# Self-sputtering without argon: limits and scaling

## Counting successors

**Student:** Suppose we close the argon supply of a silver target. If each silver ion knocks out more than one atom, why should the discharge not carry on by itself?

**Lecturer:** Because an ejected atom has to be ionised and brought back before it can sputter. Let $Y$ be the mean number of atoms leaving the target per metal-ion impact, $\alpha$ the probability that such an atom is ionised, and $\beta$ the probability that the ion returns. We take ions as singly charged, follow mean fluxes per unit target area, and let every particle that does not return as an ion leave for good. For now the three factors are constants. One impact then has on average

$$\Pi=\alpha\beta Y$$

successors.

**Student:** That leaves out the argon.

**Lecturer:** Argon supplies the seed. An argon-ion flux $\Gamma_g$ with yield $Y_g$, whose sputtered atoms have the same $\alpha$ and $\beta$, produces a first generation $S=\alpha\beta Y_g\Gamma_g$ of returning metal ions. Each generation is $\Pi$ times the one before, so the steady metal-ion flux at the target is

$$\Gamma=S(1+\Pi+\Pi^2+\dots)=AS,\qquad A=\frac{1}{1-\Pi},\qquad \Pi<1 .$$

Without a seed, an initial batch is multiplied by $\Pi^m$ in $m$ generations. It dies out for $\Pi<1$, keeps its size for $\Pi=1$ and grows for $\Pi>1$. A steady gasless discharge therefore needs $\Pi=1$, and since neither probability exceeds 1,

$$Y=\frac{1}{\alpha\beta}\ge 1 .$$

**Student:** Then $Y=1$ is enough, if I ionise and recover everything.

**Lecturer:** That sustains the loop and deposits nothing. Per impact, $Y(1-\alpha\beta)=Y-\Pi$ particles escape, which is $Y-1$ in the steady gasless state. Growing a film requires $Y>1$.

**Student:** I distrust the divergence of $A$. How can a loop that fails to break even amplify by an arbitrarily large factor?

**Lecturer:** By using many generations. For small $\Pi$ the seed dominates, and $A=1+\Pi+O(\Pi^2)$. The crossover is at $\Pi=1/2$, where the recycled flux $\Gamma-S$ equals the seed. The first $m$ generations hold the fraction $1-\Pi^m$ of the total, so the remainder falls to $1/e$ at $m_*=-1/\ln\Pi$. With $\delta=1-\Pi$ and $-\ln\Pi=\delta+\delta^2/2+\dots$,

$$m_*=\frac1\delta-\frac12+O(\delta).$$

The amplification $1/\delta$ and the number of generations needed to build it diverge together.

## The dimensionless groups

**Student:** All three factors are pure numbers already. What can dimensional analysis add?

**Lecturer:** Once a mechanism is stated, it tells us which combinations of physical quantities set them. Let atoms of mass $M$ leave along the target normal with one energy $E_s$, hence with speed $v=\sqrt{2E_s/M}$. They cross a uniform plasma layer of thickness $L$, with electron density $n_e$ and a constant ionisation rate coefficient $k$.

**Student:** Then $n_e$, $k$, $L$ and $v$ are four quantities built from length and time. That makes two groups, and one of them could be $n_eL^3$.

**Lecturer:** The probability $P$ of still being neutral at height $z$ obeys $v\,dP/dz=-n_ekP$, in which $n_e$ and $k$ enter as a single frequency. Three quantities remain, and they form one group. Integrating across the layer gives

$$\alpha=1-e^{-x},\qquad x=\frac{n_ekL}{v}=\frac{n_e}{n_*},\qquad n_*=\frac{v}{kL}.$$

A thin layer, $x\ll1$, has $\alpha=x(1-x/2+\dots)$, proportional to density at leading order. A thick layer, $x\gg1$, has $\alpha$ short of 1 by $e^{-x}$. The asymptotes $x$ and 1 cross at $x=1$. At fixed $E_s$, $k$ and $L$, the crossover density $n_*$ scales as $M^{-1/2}$.

**Student:** And the yield?

**Lecturer:** Let ions arrive with energy $qV$, where $q$ is the elementary charge and $V$ the magnitude of the target voltage. We assume the law $Y=a(\sqrt{V/V_0}-1)$ above a threshold voltage $V_0$, with $Y=0$ below it, and we take $\beta$ as independent of voltage and density. Then

$$\Pi=c\,(1-e^{-x})\left(\sqrt{V/V_0}-1\right),\qquad c=a\beta .$$

The amplification depends on three groups: $c$, $x$ and $V/V_0$.

**Student:** Where is the silver in that?

**Lecturer:** It enters through the mass, $M$ = 107.87 amu. The other parameters are assumed, so the numbers describe a model target with silver's mass. We assume $E_s$ = 4 eV, $L$ = 2 cm, $k$ = 1.0 × 10⁻¹³ m³/s, $a$ = 0.8, $V_0$ = 25 V and $\beta$ = 0.6. These give $v$ = 2680 m/s and $n_*$ = 1.34 × 10¹⁸ m⁻³. At an operating voltage of 400 V the yield is $Y$ = 2.40, and four assumed densities give the following.

| $n_e$ (m⁻³) | $x$ | $\alpha$ | $\Pi$ | $A$ |
|---|---|---|---|---|
| 2.0 × 10¹⁷ | 0.150 | 0.139 | 0.200 | 1.25 |
| 1.0 × 10¹⁸ | 0.748 | 0.527 | 0.758 | 4.14 |
| 1.5 × 10¹⁸ | 1.12 | 0.674 | 0.971 | 34.3 |
| 3.0 × 10¹⁸ | 2.24 | 0.894 | 1.29 | no steady state |

The first row is dominated by the seed, the next two by recycling, and the last lies above threshold. All four have the same yield, greater than 2, so $Y>1$ is not sufficient for sustainment. We take the second row as our reference case.

## Where the threshold lies

**Student:** Then I shall raise the density until $\Pi$ reaches 1, whatever the yield.

**Lecturer:** Density cannot push $\Pi$ beyond $b=\beta Y$, its value at complete ionisation. Solving $b(1-e^{-x})=1$ gives

$$x_c=\ln\frac{b}{b-1},$$

which is finite and real for $b>1$. For large $b$, expand $-\ln(1-1/b)$. For small $\epsilon=b-1$, expand $\ln(1+\epsilon)-\ln\epsilon$. The two regimes are

$$x_c=\frac1b+\frac{1}{2b^2}+O(b^{-3}),\qquad x_c=\ln\frac1\epsilon+\epsilon+O(\epsilon^2).$$

In the first, a thin layer suffices and the threshold density falls as $1/(\beta Y)$. In the second, nearly every atom must be ionised and the density diverges logarithmically. The crossover $x_c=1$ lies at $b=1/(1-e^{-1})$ = 1.58.

Our model has $b$ = 1.44, below that crossover. Its threshold is $x_c$ = 1.19, or $n_e$ = 1.59 × 10¹⁸ m⁻³. The two-term form for small $\epsilon$ gives 1.26, closer than the 0.936 of the form for large $b$.

**Student:** Suppose I keep the density and raise the voltage instead.

**Lecturer:** Write $g=c\alpha$, so that $\Pi=g(\sqrt{V/V_0}-1)$. This equals 1 at

$$V_c=V_0\left(1+\frac1g\right)^2 .$$

For $g\gg1$, $V_c=V_0(1+2/g+\dots)$, and the sputtering threshold sets the scale. For $g\ll1$, $V_c=(V_0/g^2)(1+2g+\dots)$, and the losses from the loop set it: halving $\alpha\beta$ quadruples the leading term. The asymptotes cross at $g=1$.

The reference case has $g$ = 0.253, on the loss-dominated side. Its yield reaches 1 at 127 V, and $\beta Y$ reaches 1 at 238 V, but $\Pi$ does not reach 1 until $V_c$ = 614 V.

**Student:** How does the amplification behave just below $V_c$?

**Lecturer:** Put $w=1-V/V_c$. Since $g\sqrt{V_c/V_0}=1+g$, we have $1-\Pi=(1+g)(1-\sqrt{1-w})$. Inverting and expanding,

$$A=\frac{1+\sqrt{1-w}}{(1+g)\,w}=\frac{2}{(1+g)\,w}\left(1-\frac w4+O(w^2)\right).$$

The amplification has a simple pole in the voltage.

## Closing the valve

**Student:** Your sums contain no time. If the argon drains away slowly, a discharge below threshold might outlast it.

**Lecturer:** Then we need two time scales. Let $N$ be the number, per unit area, of particles in flight that will return as ions, and let each arrive with probability $dt/\tau$ in a time $dt$. Thus $\Gamma=N/\tau$ and $dN/dt=S+\Pi\Gamma-\Gamma$, or

$$\tau\frac{d\Gamma}{dt}=S-(1-\Pi)\Gamma .$$

Hold $n_e$ and $V$ fixed, with $\Pi<1$. The loop then relaxes in a time $t_d=\tau/(1-\Pi)=A\tau$. Start from the steady flux $\Gamma_0=AS_0$, and assume that after the valve closes the seed falls as $S=S_0e^{-t/t_g}$. The new group is $r=t_d/t_g$, and the solution is

$$\frac{\Gamma}{\Gamma_0}=\frac{e^{-t/t_g}-r\,e^{-t/t_d}}{1-r}.$$

For $r\ll1$ and $t\gg t_d$, this becomes $e^{-t/t_g}(1+r+\dots)$, so the metal flux follows the argon. For $r\gg1$ and $t\gg t_g$, it becomes $e^{-t/t_d}(1+1/r+\dots)$, so the metal flux outlasts the argon but still decays.

**Student:** Your solution blows up at $r=1$.

**Lecturer:** The numerator vanishes there too, and the limit is $(1+t/t_g)e^{-t/t_g}$. That is the crossover, and it lies at

$$1-\Pi=\frac{\tau}{t_g}.$$

Assume $\tau$ = 1.0 × 10⁻⁵ s and $t_g$ = 0.1 s. The reference case then has $t_d$ = 4.14 × 10⁻⁵ s and $r$ = 4.14 × 10⁻⁴, so it fades with the gas. To reach $r=1$ we need $1-\Pi$ = 1.0 × 10⁻⁴. By the pole formula, that corresponds at leading order to

$$V_c-V=\frac{2V_c\,\tau}{(1+g)\,t_g},$$

which is 0.098 V. In this model, a discharge below threshold decays more slowly than the argon when its voltage lies within that distance of $V_c$.

## When the current sets the density

**Student:** I object to the fixed density. With the argon gone, the plasma consists of the very metal ions we are counting, and their electrons.

**Lecturer:** Then replace that premise by $\Gamma=un_e$ at each instant, with a constant delivery speed $u$, and keep $\tau$ constant. The metal-ion current density becomes

$$J=q\Gamma=J_*x,\qquad J_*=\frac{quv}{kL}.$$

The threshold density turns into a threshold current density $J_c=J_*x_c$, which scales as $1/(kL)$ at fixed $u$, $v$ and $b$. With an assumed $u$ = 3000 m/s we get $J_*$ = 643 A/m², and at 400 V we get $J_c$ = 762 A/m².

**Student:** And at fixed voltage the discharge settles there?

**Lecturer:** It moves away from there. With $S=0$ the rate equation reads

$$\tau\frac{dx}{dt}=\left[b\,(1-e^{-x})-1\right]x .$$

The bracket increases with $x$ and vanishes at $x_c$, so a smaller current dies out and a larger one grows. Linearising about $x_c$ and using $be^{-x_c}=b-1$, we find that a small deviation grows as $e^{\lambda t/\tau}$, with

$$\lambda=(b-1)\,x_c>0 .$$

The expansions of $x_c$ give $\lambda=1-1/(2b)+\dots$ for large $b$, and $\lambda=\epsilon\ln(1/\epsilon)+\epsilon^2+\dots$ for small $\epsilon$. The growth time $\tau/\lambda$ therefore tends to $\tau$ in the first regime and diverges in the second. In our model $\lambda$ = 0.522, and the growth time is 1.92 × 10⁻⁵ s.

A supply that holds $J$ constant must instead provide the voltage $V_c$ belonging to $x=J/J_*$, because a constant nonzero flux requires $\Pi=1$.

**Student:** Then I can make the gasless discharge as cheap as I like by choosing a small current.

**Lecturer:** The voltage rises too fast for that. The power per unit area delivered by the ions is

$$p=JV_c=J_*V_0\,x\left[1+\frac{1}{c\,(1-e^{-x})}\right]^2 .$$

Using $1/\alpha=1/x+1/2+\dots$ for a thin layer and $1/\alpha=1+e^{-x}+\dots$ for a thick one,

$$\frac{p}{J_*V_0}=\frac{1+(1+2c)x+\dots}{c^2x}\qquad(x\to0),$$

$$\frac{p}{J_*V_0}=x\left(1+\frac1c\right)^2\left(1+\frac{2e^{-x}}{1+c}+\dots\right)\qquad(x\to\infty).$$

The power diverges at both ends. Setting $d\ln p/dx=0$ gives

$$\frac{e^x-1}{x}\left[1+c\,(1-e^{-x})\right]=2 .$$

The left side rises monotonically from 1 to infinity, so there is a single minimum. For our $c$ = 0.480 it lies at $x$ = 0.844, where $J$ = 542 A/m² and $V_c$ = 542 V. The model target thus needs at least 29.4 W/cm² of ion power to run steadily without argon. At that point its yield is 2.92: for each impact, one atom on average returns as an ion to continue the loop, and 1.92 particles escape.

The minimum found from $d\ln p/dx=0$ shows in a plot of $p=JV_c$ against $J$, drawn with the leading terms of its two expansions at fixed $c$ = 0.480, $V_0$ = 25 V and $J_*$ = 643 A/m². In a thin layer the required voltage rises as $1/J^2$ when the current is reduced, so $p\propto1/J$; in a thick layer ionisation is nearly complete and the voltage levels off, so $p\propto J$. The full curve lies above both asymptotes and passes through a broad minimum of 29.4 W/cm² near their crossing.

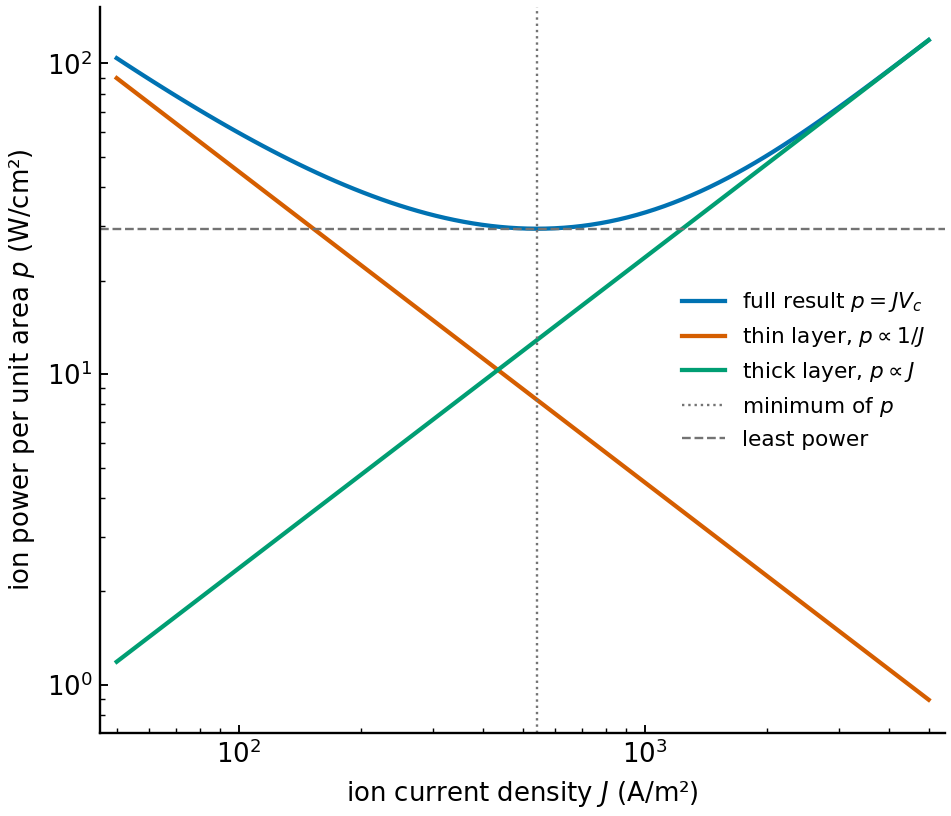

